HOPFIELD RULE AND BOUND-STATE SECONDARY THRESHOLDS

Result

A photon creates a static charged or neutral object inside a Fermi sea. The absorption near each threshold ω_th follows

A(ω) ∝ (ω − ω_th)^(−1 + Σ_i n_i²), ω > ω_th,

where n_i is the number of electrons that the sea must bring from afar towards the object in channel i. If the object binds an electron in one channel, a second threshold lies higher by E_F + E_B. There the bound level is empty, and the phase shift δ of that channel is replaced by δ − π.

1. Premises and conventions

• The temperature is zero. The sea electrons do not interact with each other. Their channels i (here the two spins) are independent.
• The object has no recoil and no internal dynamics after its creation.
• ω is the photon energy. Electron energies are measured from the band bottom, so the sea is filled from 0 to E_F. The bound level lies at −E_B, with E_B > 0.
• In a channel with scattering, the object adds the contact attraction −V|0⟩⟨0|, V > 0, where |0⟩ is the orbital at the object.
• The spectral density of |0⟩ is a constant ρ for 0 < ε < D, as for a parabolic band in two dimensions with a cutoff D.
• The photon either leaves the electron number of a channel unchanged (s = 0) or adds one electron in |0⟩ (s = 1).

In an expansion in powers of V, the sea enters through propagators that begin and end on |0⟩. These are fixed by ρ and the filling. We may therefore represent the channel by evenly spaced levels ε_1 < ε_2 < … of spacing d, with amplitudes u_j = ⟨0|j⟩ and u_j² = ρd, and let d → 0 at the end.

2. Levels in the presence of the object

Let |μ⟩ be a final one-electron state of energy E_μ, and write a_μ = ⟨0|μ⟩, taken real. Projecting the Schrödinger equation on |j⟩ gives

(E_μ − ε_j)⟨j|μ⟩ = −V u_j a_μ.  (1)

Multiplying by u_j/(E_μ − ε_j), summing over j and dividing by a_μ gives the level equation

1/V = Σ_j u_j²/(ε_j − E).  (2)

Between two neighbouring ε_j the right side rises from −∞ to +∞, so it has one root there. Below ε_1 it rises from 0 to +∞, which gives one more root. Numbering from the bottom, each final level E_μ thus lies below ε_μ and, for μ > 1, above ε_(μ−1). For the levels in the band we define δ by

E_μ = ε_μ − (δ/π)d, 0 < δ < π.  (3)

For the lowest root, E = −E_B, the sum becomes an integral as d → 0:

1/(Vρ) = ln[(D + E_B)/E_B].  (4)

This has a positive solution E_B for every V > 0, so the channel has a bound level.

For a root inside the band, the nearby levels must be summed one by one. With x = δ/π their energies are ε_j − E = (m + x)d, m integer, and the symmetric sum of 1/(m + x) is π cot(πx). The remaining levels give the principal-value integral ln[(D − E)/E]. Hence

1/(Vρ) = ln[(D − E)/E] + π cot δ.  (5)

Equating (4) and (5) and letting D → ∞ at fixed E_B gives

π cot δ(E) = ln(E/E_B), or δ(E) = π/2 − arctan[(1/π) ln(E/E_B)].  (6)

So δ falls from π at the band bottom towards 0 at high energy. Below, δ without an argument means δ(E_F).

3. Weights of the final states

The initial state has the N lowest levels ε_j filled. A final state is a set of N + s filled levels E_μ. For s = 0 its amplitude is the determinant of the overlaps ⟨μ|j⟩. By (1) these are products of a factor for the row, a factor for the column and 1/(E_μ − ε_j). Cauchy's determinant formula then gives the weight

P ∝ Π_μ a_μ² · Π_(μ<μ') (E_μ − E_μ')² / Π_(μ,j) (E_μ − ε_j)²,  (7)

where μ and μ' run over filled final levels and j over filled initial ones. Factors common to all final states are dropped.

For s = 1 the determinant has one more column, ⟨μ|0⟩ = a_μ. After a_μ is taken out of each row, this column consists of ones. It is the limit Λ → ∞ of Λ/(E_μ + Λ), a Cauchy column for a level at −Λ. Formula (7) therefore still holds, with N levels ε_j and N + 1 levels E_μ.

The weight is nonzero for every choice of distinct final levels, because no E_μ equals an ε_j. In particular, states with an empty bound level do appear in the spectrum. They form a sector of their own, orthogonal to the states with a filled bound level, and the two sectors add in A(ω).

4. One number n describes each channel

Within a sector, start from its lowest state and move one electron from level μ to level ν, both near E_F. Let Δ = E_ν − E_μ. By (7) the amplitude changes by the factor

(a_ν/a_μ) · Π_(κ≠μ) (E_ν − E_κ)/(E_μ − E_κ) · Π_j (E_μ − ε_j)/(E_ν − ε_j).  (8)

Choose an energy window W with Δ ≪ W ≪ E_F.

• Pair the filled final levels with the initial ones from the top down. A pair at distance y > W below E_F, displaced by x' spacings, changes the logarithm of (8) by about |x'|dΔ/y² in magnitude. Summed over all such pairs this is about |x'|Δ/W, which vanishes as Δ/W → 0.
• A level without a partner lies at the band bottom or at −E_B. Its factor differs from 1 by at most about Δ/E_F, which also vanishes.
• Normalising (1) with Σ_m 1/(m + x)² = π²/sin²(πx) gives a_μ² = d sin²δ/(π²V²ρ). This is smooth in energy, so a_ν/a_μ → 1.

Moving several electrons gives products of such factors and of differences between levels in the window. Near the threshold, the relative weights therefore depend on one number per channel, the offset n between the highest filled levels of the two ladders:

E_top = ε_N − n d.  (9)

It remains to count. Let b = 0 if the bound level is filled and b = 1 if it is empty. The N + s electrons then fill the final levels up to number N + s + b, and (3) gives E_top = ε_N + (s + b)d − (δ/π)d. Hence

n = δ/π − s − b.  (10)

The four cases are:

s = 0, bound level filled: n = δ/π
s = 0, bound level empty: n = δ/π − 1
s = 1, bound level filled: n = δ/π − 1
s = 1, bound level empty: n = δ/π − 2

Emptying the bound level replaces δ by δ − π. Equation (10) is also a charge count. By Friedel's sum rule the object gathers δ/π electrons when its bound level is filled, and one fewer when it is empty. The photon itself supplies s of them, and the sea must bring the rest, which is n.

5. Summing the weights with a reference ladder

Since n alone matters, we may sum the weights on any ladder with the same offset. Take states e^(ikθ)/√(2π) on a ring, with energies kd for all integers k, filled for k ≤ 0. The object adds −2πnd times a peak of unit area at θ = 0. A wave passing the peak gains the phase 2πn, so periodicity gives the final levels d(μ − n), μ integer. For a narrow peak the overlap of final state μ with initial state k is proportional to 1/(μ − n − k). This is again the Cauchy form, with constant a_μ and the offset n of (9).

Let c_k remove an electron from level k. For q > 0 define

ρ_q = Σ_k c_k† c_(k+q), ρ_(−q) = ρ_q†, b_q = ρ_q/√q.

The commutator [ρ_q, ρ_(−q)] = Σ_k (c_k†c_k − c_(k+q)†c_(k+q)) counts the electrons in q deep levels, all filled, and so equals q. For two different positive indices q and q', the terms of [ρ_q, ρ_(−q')] cancel after a shift of k. The b_q are therefore independent boson operators. By Kronig's identity, valid for a linear ladder with filled deep levels, the initial Hamiltonian is

H_0 = d Σ_(q>0) q b_q†b_q + (a function of the electron number).

Give the peak Fourier components up to q = Q. It then adds −nd Σ_(q≤Q) √q (b_q + b_q†) and a term fixed by the electron number. Completing the square for q ≤ Q gives

q b_q†b_q − n√q (b_q + b_q†) = q B_q†B_q − n², B_q = b_q − n/√q.  (11)

The filled sea |i⟩ has no lower state at the same electron number, so b_q|i⟩ = 0 and

B_q|i⟩ = −(n/√q)|i⟩.  (12)

In terms of the final bosons, |i⟩ is thus a coherent state. The number of quanta in mode q has a Poisson distribution of mean n²/q, and each quantum costs the energy qd.

Let P_m be the probability of total excitation energy md, summed over all channels, and let g = Σ_i n_i². Independent Poisson distributions multiply in the generating function:

Σ_m P_m z^m = exp[Σ_(q≤Q) (g/q)(z^q − 1)].  (13)

Since Σ_(q≥1) z^q/q = −ln(1 − z), the terms with m ≤ Q are those of P_0 (1 − z)^(−g):

P_m/P_0 = g(g + 1)…(g + m − 1)/m! = Γ(m + g)/[Γ(g) m!].  (14)

Equation (8) offers a check. For m = 1 there is one final state per channel. On a ladder with K filled levels its amplitude ratio is −nK/(K − n), which tends to −n. The weight ratio is n², in agreement with (14).

6. The power law and the second threshold

For large m, (14) tends to m^(g−1)/Γ(g). With m = (ω − ω_th)/d and d → 0, the lines merge into

A(ω) ∝ (ω − ω_th)^(−1 + Σ_i n_i²), n_i = δ_i/π − s_i − b_i.  (15)

This is the Hopfield rule for g > 0 and 0 < ω − ω_th ≪ E_F. The edge diverges for g < 1, is a step for g = 1 and vanishes continuously for g > 1. If the photon adds its electron to channel 1 and all bound levels are filled, the exponent can be written as −2δ_1/π + Σ_i (δ_i/π)².

The lowest state with the bound level empty follows from the lowest state with it filled by moving one electron from −E_B to the first free level. As d → 0 that level lies at E_F, so

ω_th(empty) − ω_th(filled) = E_F + E_B.  (16)

7. Exciton and trion thresholds in an n-doped CdTe quantum well

We treat a model well of this kind. The photon creates a localised exciton whose electron has spin ↑, and we take this exciton as the static object. Its own electron belongs to the object, so s = 0 in both channels. We assume that sea electrons of spin ↓ feel the contact attraction, while those of spin ↑ are not scattered. The ↓ bound level turns the exciton into a trion, and E_B is the trion binding energy. Equations (15) and (16) give

trion edge ω_T: exponent α_T = −1 + (δ/π)²
exciton edge ω_X = ω_T + E_F + E_B: exponent α_X = −1 + (1 − δ/π)²

Since 0 < δ/π < 1, both edges diverge. By (6) the exponents depend on E_F/E_B alone.

We assume a sheet density S = 2 × 10¹¹ cm⁻², an electron mass of 0.1 free-electron masses and E_B = 2 meV. Two spins in a parabolic two-dimensional band give E_F = πħ²S/m, where m is the electron mass. The steps are:

Fermi energy: E_F = 4.79 meV
distance between the edges: E_F + E_B = 6.79 meV
phase shift from (6): δ = 1.30 rad, so δ/π = 0.414
trion edge: n = 0.414, α_T = −0.829
exciton edge: n = −0.586, α_X = −0.656

Close to each edge, doubling the distance from it multiplies the singular part by 2^α, which is 0.563 for the trion and 0.635 for the exciton. The trion edge is the steeper one here because E_F exceeds E_B, which makes δ smaller than π/2. The two exponents coincide at −3/4 when E_F = E_B, which in this model well happens at S = 8.35 × 10¹⁰ cm⁻². Below that density the exciton edge has the more negative exponent.

Sheet density S is varied in the plot of the two exponents, with E_B = 2 meV and the electron mass of 0.1 free-electron masses held fixed. As S grows, α_T falls and α_X rises, and the curves cross at the marked density where E_F = E_B.

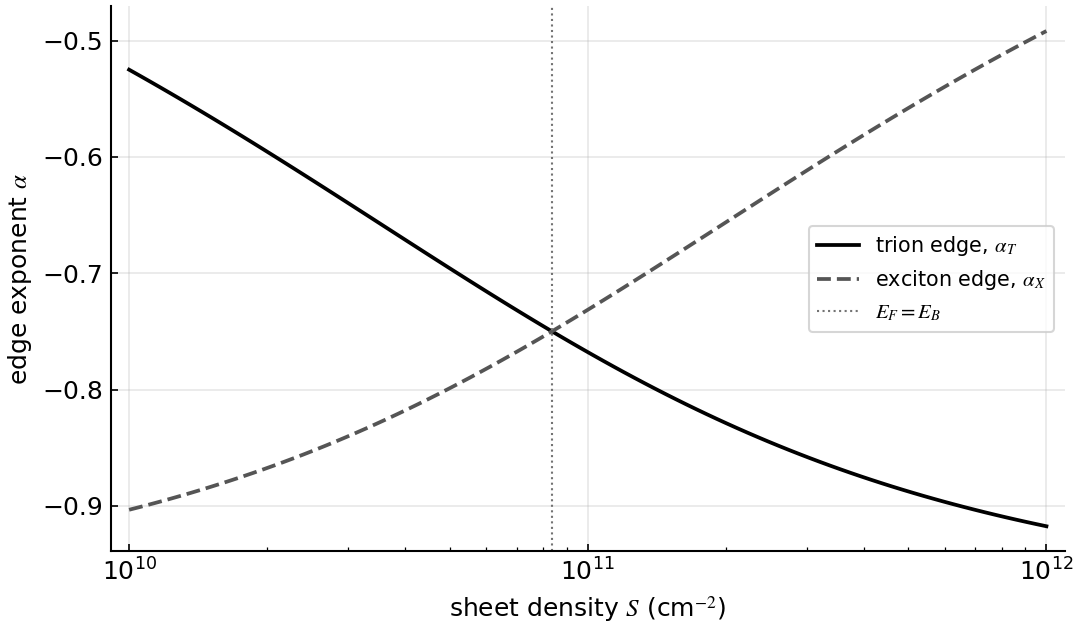

